BAYESIAN LIKELIHOOD RATIO FOR A SPIN SIGNAL THAT MAY DECAY

1. Model and conventions

System: a model GaAs double dot, read by an rf charge sensor.
- State 1: triplet, held in charge configuration (1,1). Mean sensor level I1.
- State 0: singlet, in charge configuration (0,2). Mean sensor level I0.
- I(t) is the demodulated sensor voltage, recorded from time 0 to time t.

Two hypotheses about the state at time 0:
- H1: the dot starts in 1 and jumps once to 0, at a random time T with P(T > s) = exp(−Ws). The rate is W = 1/T1.
- H0: the dot starts in 0 and stays there.

Noise: I(s) = m(s) + ξ(s), where m(s) is I1 or I0 according to the state at time s. ξ is Gaussian with zero mean and
    ⟨ξ(s) ξ(s′)⟩ = S δ(s − s′).
It is independent of the initial state and of T. S has the unit V² s. It is the two-sided spectral density; the one-sided density is 2S.

I1, I0, S and W are known constants, with S > 0.

Notation:
    Δ = I1 − I0
    Ī = (I1 + I0)/2
    Y(s) = ∫₀ˢ I(s′) ds′
    l(s) = exp{ (Δ/S) [Y(s) − Ī s] }

Y is a Brownian motion plus a continuous drift term, so its paths are continuous with probability 1.

L(t) is the probability density of the record under H1 divided by its density under H0. For a continuous record it is the limit of the ratios for finer and finer time bins.

2. Result

    L(t) = exp(−Wt) l(t) + W ∫₀ᵗ exp(−Ws) l(s) ds        (1)

With equal priors, the error probability is smallest if 1 is chosen for L > 1 and 0 for L < 1. At L = 1 both choices have the same error.

The first term belongs to a dot that survives to t. The integral collects the dots that decay at some s before t.

3. Route A: sum over decay times

Step A1. Bin the record.
Cut (0, t) into N bins of width b = t/N. The data are the increments y_k = Y(kb) − Y((k−1)b). Their noise parts are independent Gaussians of variance Sb.

Step A2. Fix the decay time T = s.
Let f_k be the fraction of bin k that the dot spends in state 1. Then y_k has mean I0 b + Δ f_k b. Under H0 the mean is I0 b. The normalising factors of the two Gaussians cancel, and bin k contributes the ratio
    exp{ −[y_k − I0 b − Δ f_k b]²/(2Sb) + [y_k − I0 b]²/(2Sb) }
    = exp{ (Δ f_k/S)(y_k − I0 b) − Δ² f_k² b/(2S) }.        (2)

Step A3. Multiply the bins.
- Bins before the decay have f_k = 1. Since I0 + Δ/2 = Ī, each gives exp{(Δ/S)(y_k − Ī b)}.
- Bins after the decay have f_k = 0. Each gives 1.
- The bin that contains s has a fraction f between 0 and 1.

If n full bins precede the decay, the product is
    R_N(s) = l(nb) exp{ (Δ f/S)(y_{n+1} − I0 b) − Δ² f² b/(2S) }.        (3)
For a dot that survives to t, R_N = l(t).

Step A4. Average over the unknown decay time.
The decay time has density W exp(−Ws) on (0, t), and survival has probability exp(−Wt). By the law of total probability,
    L_N = exp(−Wt) l(t) + W ∫₀ᵗ exp(−Ws) R_N(s) ds.        (4)
This is the likelihood ratio of the binned record at any bin width.

Step A5. Let b → 0.
Y is continuous on a closed interval, hence uniformly continuous. So the largest |y_k| tends to 0, and the last factor in (3) tends to 1 uniformly in s. Also nb → s, so l(nb) → l(s) uniformly. The limit may be taken under the integral, and (4) becomes (1).

Step A6. Decision.
Let C be the set of records that are called 1. With equal priors,
    P(error) = ½ P(C | H0) + ½ [1 − P(C | H1)] = ½ + ½ ∫_C (1 − L) dP₀,
where P₀ is the distribution of records under H0. The integral is smallest if C contains every record with L > 1 and none with L < 1. This is the stated rule.

4. Route B: predict the next increment

This route follows the record forward in time. No decay time is fixed and no sum over histories is formed.

Step B1. Variables.
Let q(t) be the probability that the dot is still in 1, given H1 and the record up to t. At the start q = 1 and L = 1.

Over a step dt the record grows by dY. The Itô rules are (dY)² = S dt, dY dt = 0 and (dt)² = 0. Define
    x = (Δ/S)(dY − I0 dt),   so that   x² = (Δ²/S) dt.

Step B2. Ratio for one step.
For a dot in 1 against a dot in 0, the densities of dY have the ratio
    r = exp{ (Δ/S)(dY − Ī dt) } = exp(x − x²/2) = 1 + x.
The second form uses Ī = I0 + Δ/2. The third follows because the two terms in x² cancel in the expansion.

A decay inside the step has a probability of order dt and changes r − 1 by a term of order √dt at most. Their product is of higher order than dt and drops out.

Step B3. Growth of L.
Under H1 the next increment comes from state 1 with probability q and from state 0 with probability 1 − q. Its predictive density, divided by that under H0, is 1 − q + q r = 1 + q x. By the chain rule of probability, L is multiplied by this factor:
    dL = L q x.        (5)

Step B4. Update of q.
Bayes' rule turns q into
    q r/(1 − q + q r) = q(1 + x)/(1 + q x) = q + q(1 − q)(x − q x²).
Decay removes W q dt. Together,
    dq = q(1 − q)(x − q x²) − W q dt.        (6)

Step B5. Remove the nonlinearity.
Take A = qL. The Itô product rule is dA = L dq + q dL + dq dL. Its three terms are
    L dq = A(1 − q)(x − q x²) − W A dt
    q dL = A q x
    dq dL = A q(1 − q) x².
The terms in x² cancel, and the terms in x add to A x:
    dA = A x − W A dt.        (7)

Step B6. Solve for A.
Itô's rule for the logarithm gives
    d ln A = dA/A − (dA)²/(2A²) = x − x²/2 − W dt = (Δ/S)(dY − Ī dt) − W dt.
With A(0) = 1,
    A(t) = exp(−Wt) l(t).        (8)

Step B7. Solve for L.
Equation (5) reads dL = A x. By (7), A x = dA + W A dt. Integrate from 0 to t with L(0) = A(0) = 1:
    L(t) = A(t) + W ∫₀ᵗ A(s) ds.
Insert (8). This is (1).

Step B8. Decision.
With equal priors the posterior odds of H1 against H0 equal L. Hence
    P(H1 | record) = L/(1 + L),   P(H0 | record) = 1/(1 + L).
Calling 1 is wrong with probability 1/(1 + L). Calling 0 is wrong with probability L/(1 + L). The first is smaller if L > 1.

By-product for initialisation: the probability that the dot is in 1 at the end of the record is
    P(1 at t | record) = q L/(1 + L) = exp(−Wt) l(t)/(1 + L).        (9)

5. What each route assumes

Both routes:
- Gaussian white noise with the same S in both states, independent of the state and of T.
- Known levels, and a sensor that follows the state without delay.
- One possible jump, 1 → 0. There is no return to 1.
- After the jump the mean level equals the level under H0.

Route A:
- It needs the distribution of T as a whole. The exponential law enters in step A4 alone. For a decay-time density p(s), the same steps give L = P(T > t) l(t) + ∫₀ᵗ p(s) l(s) ds.
- It needs continuity of Y for the limit b → 0. It uses no stochastic calculus.

Route B:
- It needs the chance of decay in the next dt, given survival so far. Here this is W dt.
- It needs the next noise increment to be independent of the past record. White Gaussian noise provides this.
- It needs Itô calculus. If ordinary calculus were applied to (7), the term −x²/2 would be lost, and I0 would wrongly replace Ī in l.

6. Checks on the formula

Slow decay. For W → 0 at fixed t, (1) gives L → l(t), the ratio for two constant levels.

Fast decay. Put v = Ws in the integral:
    W ∫₀ᵗ exp(−Ws) l(s) ds = ∫₀^{Wt} exp(−v) l(v/W) dv.
On (0, t) the function l is bounded, and l(0) = 1. For W → ∞ the integral tends to 1 and the first term of (1) tends to 0. So L → 1, and the record no longer separates the hypotheses.

Normalisation. Under H0, ln l(s) is Gaussian with mean −Δ² s/(2S) and variance Δ² s/S. Hence ⟨l(s)⟩₀ = exp{−Δ² s/(2S) + Δ² s/(2S)} = 1. Averaging (1) then gives
    ⟨L⟩₀ = exp(−Wt) + W ∫₀ᵗ exp(−Ws) ds = 1,
as a ratio of normalised densities requires.

7. Worked record

Assumed parameters of the model:
    I1 = 2 mV, I0 = 1 mV
    S = 50 mV² ns
    T1 = 500 ns

The record is made up. It has five bins of b = 100 ns, and each reading is a bin average y_k/b. Define
    x_k = (y_k/b − I0)/Δ
    g = Δ² b/S = 2
    w = Wb = 0.200
    l_k = l(kb), with l_0 = 1 and l_k = l_{k−1} exp{g(x_k − ½)}.

For binned data, (4) applies at finite b. With u the fraction of bin k that passes before the decay, it reads
    L_5 = exp(−5w) l_5 + J_1 + J_2 + J_3 + J_4 + J_5
    J_k = l_{k−1} exp{−(k−1)w} w ∫₀¹ exp{−wu + g(x_k u − u²/2)} du.        (10)

Link to (1): under H0, and given y_k, the integrated record at fraction u of the bin has a Gaussian spread of variance S b u(1 − u) about its linear interpolation. Averaging l over this spread gives a factor exp{g u(1 − u)/2}. It turns the interpolated exponent g u(x_k − ½) into g(x_k u − u²/2). So (10) is the average of (1) over all continuous records that share the five readings.

    k | reading (mV) | l_k | J_k
    1 | 2.2 | 4.06 | 0.456
    2 | 2.1 | 13.5 | 1.35
    3 | 0.7 | 2.72 | 0.983
    4 | 0.9 | 0.819 | 0.189
    5 | 1.0 | 0.301 | 0.0506

Survival term: exp(−5w) l_5 = 0.111.
Likelihood ratio: L_5 = 3.14.

Decision:
- The ratio for constant levels is l_5 = 0.301 < 1. It would choose 0.
- The ratio with decay is L_5 = 3.14 > 1. It chooses 1.
- The posterior probability that the dot started in 1 is L_5/(1 + L_5) = 0.758.
- By (9), with L_5 for L and l_5 for l, the probability that it is in 1 at the end is 0.0268.

The two rules disagree because l_k exceeds 1 early in the record and falls below 1 later. The terms J_k retain the early evidence for state 1. The ratio for constant levels charges the later low readings against H1, although a decay accounts for them.

The ratio with decay, L_5, is compared with the ratio for constant levels, l_5, as T1 varies, for the same five readings with I1 = 2 mV, I0 = 1 mV, S = 50 mV² ns and b = 100 ns held fixed. L_5 approaches 1 for fast decay, rises to a maximum at intermediate T1 and falls towards l_5 for slow decay. It crosses the threshold at a T1 longer than the assumed 500 ns, and beyond this crossing both rules choose 0.

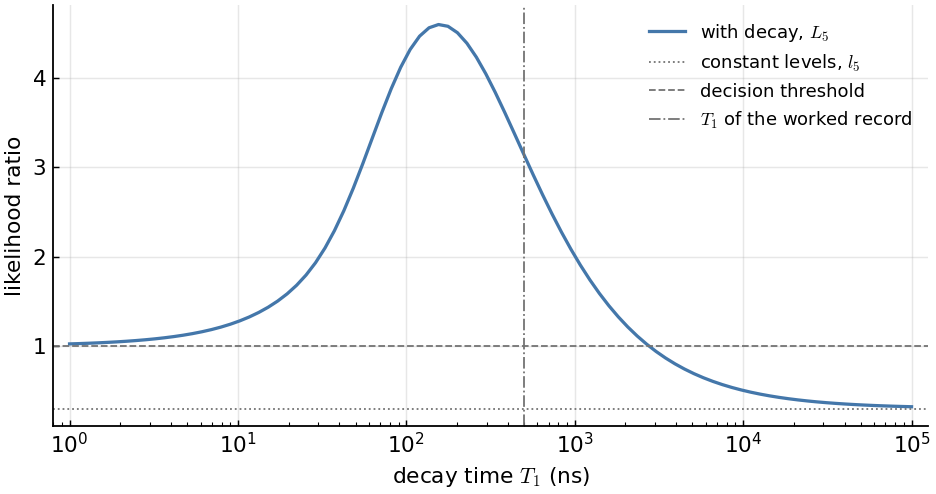

